Dear colleague,

When germane deposits germanium, more gas molecules leave the wafer than arrive, and the resulting net flow opposes the supply. The six problems below derive the corrected flux and apply it to germane in hydrogen.

My model is a steady, one-dimensional gas film of thickness d on a fixed, flat surface. Temperature and pressure are uniform, the gas is ideal, and nothing reacts within the film. The total molar concentration c is therefore constant. I also take the diffusion coefficient D as constant. The coordinate z runs from the wafer (z = 0) to the outer edge of the film (z = d), and x(z) is the mole fraction of precursor, with x(0) = x_s and x(d) = x_g. Fluxes are molar and count as positive towards the wafer. J is the precursor flux.

PROBLEM 1. Counting molecules

Let m be the net number of gas molecules that move towards the wafer when one precursor molecule is consumed. Find m for overall deposition from SiH₄, SiH₂Cl₂, SiHCl₃, SiCl₄ and GeH₄, if all chlorine leaves as HCl and H₂ closes the hydrogen balance.

Solution. Write the precursor as MH₍₄₋b₎Cl_b, with M = Si or Ge and b chlorine atoms. Let h molecules of H₂ be taken up and q molecules of HCl be released. The balances are

chlorine: q = b
hydrogen: (4 − b) + 2h = q

They give h = b − 2, so the overall reaction is

MH₍₄₋b₎Cl_b + (b − 2) H₂ → M(solid) + b HCl.

A negative coefficient of H₂ means that hydrogen is released. Counting arrivals minus departures,

m = 1 + (b − 2) − b = −1.

The chlorine number cancels, so all five precursors have m = −1. For germane, one GeH₄ arrives and two H₂ leave.

PROBLEM 2. The flux with a net flow

Find the equation that links J to the gradient of x for a general m.

Solution. In the steady state each species flux is independent of z, and so is the total flux N = mJ. The precursor is carried by this net flow and also diffuses relative to it. Fick's law relative to the molar-average flow gives

J = xN + cD dx/dz.

The gradient term has a plus sign because fluxes count as positive towards the wafer, against the direction of z. Inserting N = mJ,

J(1 − mx) = cD dx/dz.

For GeH₄ or SiH₄ in H₂ the gas is binary, and D is the binary coefficient. With a chlorosilane, HCl is a third species; there I assume the same law with a constant effective D.

The hydrogen flux checks the signs for germane. With m = −1 we have N = −J and cD dx/dz = J(1 + x), so hydrogen has the flux

(1 − x)N − cD dx/dz = −(1 − x)J − (1 + x)J = −2J.

Two H₂ leave for each GeH₄ that arrives, as Problem 1 requires.

PROBLEM 3. Across the film

Integrate the equation for m ≠ 0, with 1 − mx positive throughout the film. Then take the limit m → 0 and the case m = −1.

Solution. Separate the variables and integrate from the wafer to the outer edge:

Jd/(cD) = ∫ dx/(1 − mx), from x_s to x_g.

An antiderivative is −(1/m) ln(1 − mx). Hence

J = [cD/(md)] ln[(1 − m x_s)/(1 − m x_g)].

As m → 0, ln(1 − mx) = −mx + O(m²), and the flux becomes

J₀ = cD(x_g − x_s)/d,

which is the law without net flow. For m = −1,

J = (cD/d) ln[(1 + x_g)/(1 + x_s)].

The same integration, stopped at z, gives the profile for m = −1:

1 + x(z) = (1 + x_s)^(1 − z/d) · (1 + x_g)^(z/d).

Thus ln(1 + x), rather than x itself, is linear in z.

PROBLEM 4. Sign and size of the correction

For m = −1 and x_s < x_g, compare J with J₀ at the same two end fractions.

Solution. The ratio is

φ = J/J₀ = ln[(1 + x_g)/(1 + x_s)]/(x_g − x_s).

This is the mean of 1/(1 + x) over the interval from x_s to x_g. It therefore lies between the end values of that function:

1/(1 + x_g) < φ < 1/(1 + x_s) ≤ 1.

The outward flow lowers the flux. If the surface consumes precursor so fast that x_s = 0, then for 0 < x_g < 1

φ = ln(1 + x_g)/x_g = 1 − x_g/2 + x_g²/3 − …

To first order, the fractional loss is half the mole fraction in the feed.

PROBLEM 5. Letting the surface choose x_s

Suppose that the surface consumes precursor at the rate J = k c x_s, where k is a constant with the dimension of a velocity. Find x_s for m = −1 and x_g > 0.

Solution. Equate supply and consumption, and define B = kd/D:

B x_s = ln[(1 + x_g)/(1 + x_s)].

The left side rises with x_s and the right side falls. At x_s = 0 the right side is larger; at x_s = x_g the left side is. There is thus one root between 0 and x_g. To write it in closed form, take exponentials and multiply by B e^B:

B(1 + x_s) e^(B(1 + x_s)) = B(1 + x_g) e^B.

The principal Lambert function W, defined by W(y) e^(W(y)) = y, gives

x_s = W[B(1 + x_g) e^B]/B − 1.

Without net flow, the balance B x_s = x_g − x_s would give x_s = x_g/(1 + B). By Problem 4 the logarithm is smaller than x_g − x_s, so the true x_s lies below x_g/(1 + B). It follows that x_s → 0 as B → ∞, and the flux approaches its transport limit

J_max = (cD/d) ln(1 + x_g).

For finite B, x_s is positive and J is below J_max.

PROBLEM 6. Germane in hydrogen

The feed is 10 percent GeH₄ in H₂ at 600 °C and a total pressure of 10 kPa. Find the net-flow correction in the transport limit. Then find the flux and growth rate for a model reactor with assumed D = 30 cm²/s at these conditions, assumed d = 1 cm and assumed k = 10 cm/s. The model crystal has an assumed density of n = 4.4 × 10²² atoms per cm³.

Solution. Start with the part that needs none of the assumed values. With x_s = 0 and x_g = 10 percent,

φ = ln(1 + x_g)/x_g = 0.9531.

The net flow lowers the transport-limited flux by 4.69 percent. Within the film model, this fraction does not depend on D, d or pressure.

For the absolute flux, the ideal-gas law gives

c = P/(RT) = 1.38 mol/m³,

with T = (600 + 273.15) K = 873.15 K. The transport limit is then

J_max = (cD/d) ln(1 + x_g) = 0.0394 mol/(m² s).

Each GeH₄ consumed leaves one Ge atom, so the growth rate is G = J N_A/n, where N_A is the Avogadro constant. In the transport limit the model gives G = 539 nm/s.

Now include the finite surface rate. The assumed values give B = kd/D = 0.333, and Problem 5 gives

x_s = 0.07341
J = k c x_s = 0.0101 mol/(m² s)
G = 138 nm/s.

To isolate the net-flow effect, compare this flux with the one obtained from the same surface law without net flow, k c x_g/(1 + B). Their ratio is

x_s(1 + B)/x_g = 0.9788,

a reduction of 2.12 percent. This is smaller than the reduction in the transport limit, because part of the resistance now lies in the surface reaction.

The flux reduction in the transport limit is compared here with its first-order estimate x_g/2 and with the reduction at a finite surface rate, as the germane fraction x_g of the feed varies and B = 0.333 is held fixed. The first-order estimate increasingly overstates the loss in the transport limit as the feed becomes richer. The finite surface rate gives the smallest reduction over the whole range.

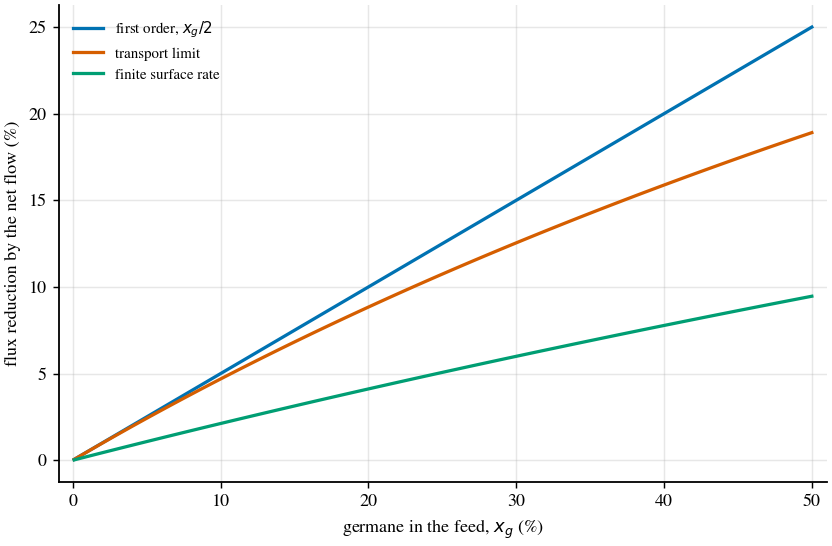

For your feed, then, use J = (cD/d) ln[(1 + x_g)/(1 + x_s)] for the supply, and find x_s from the surface rate before you calculate the growth rate.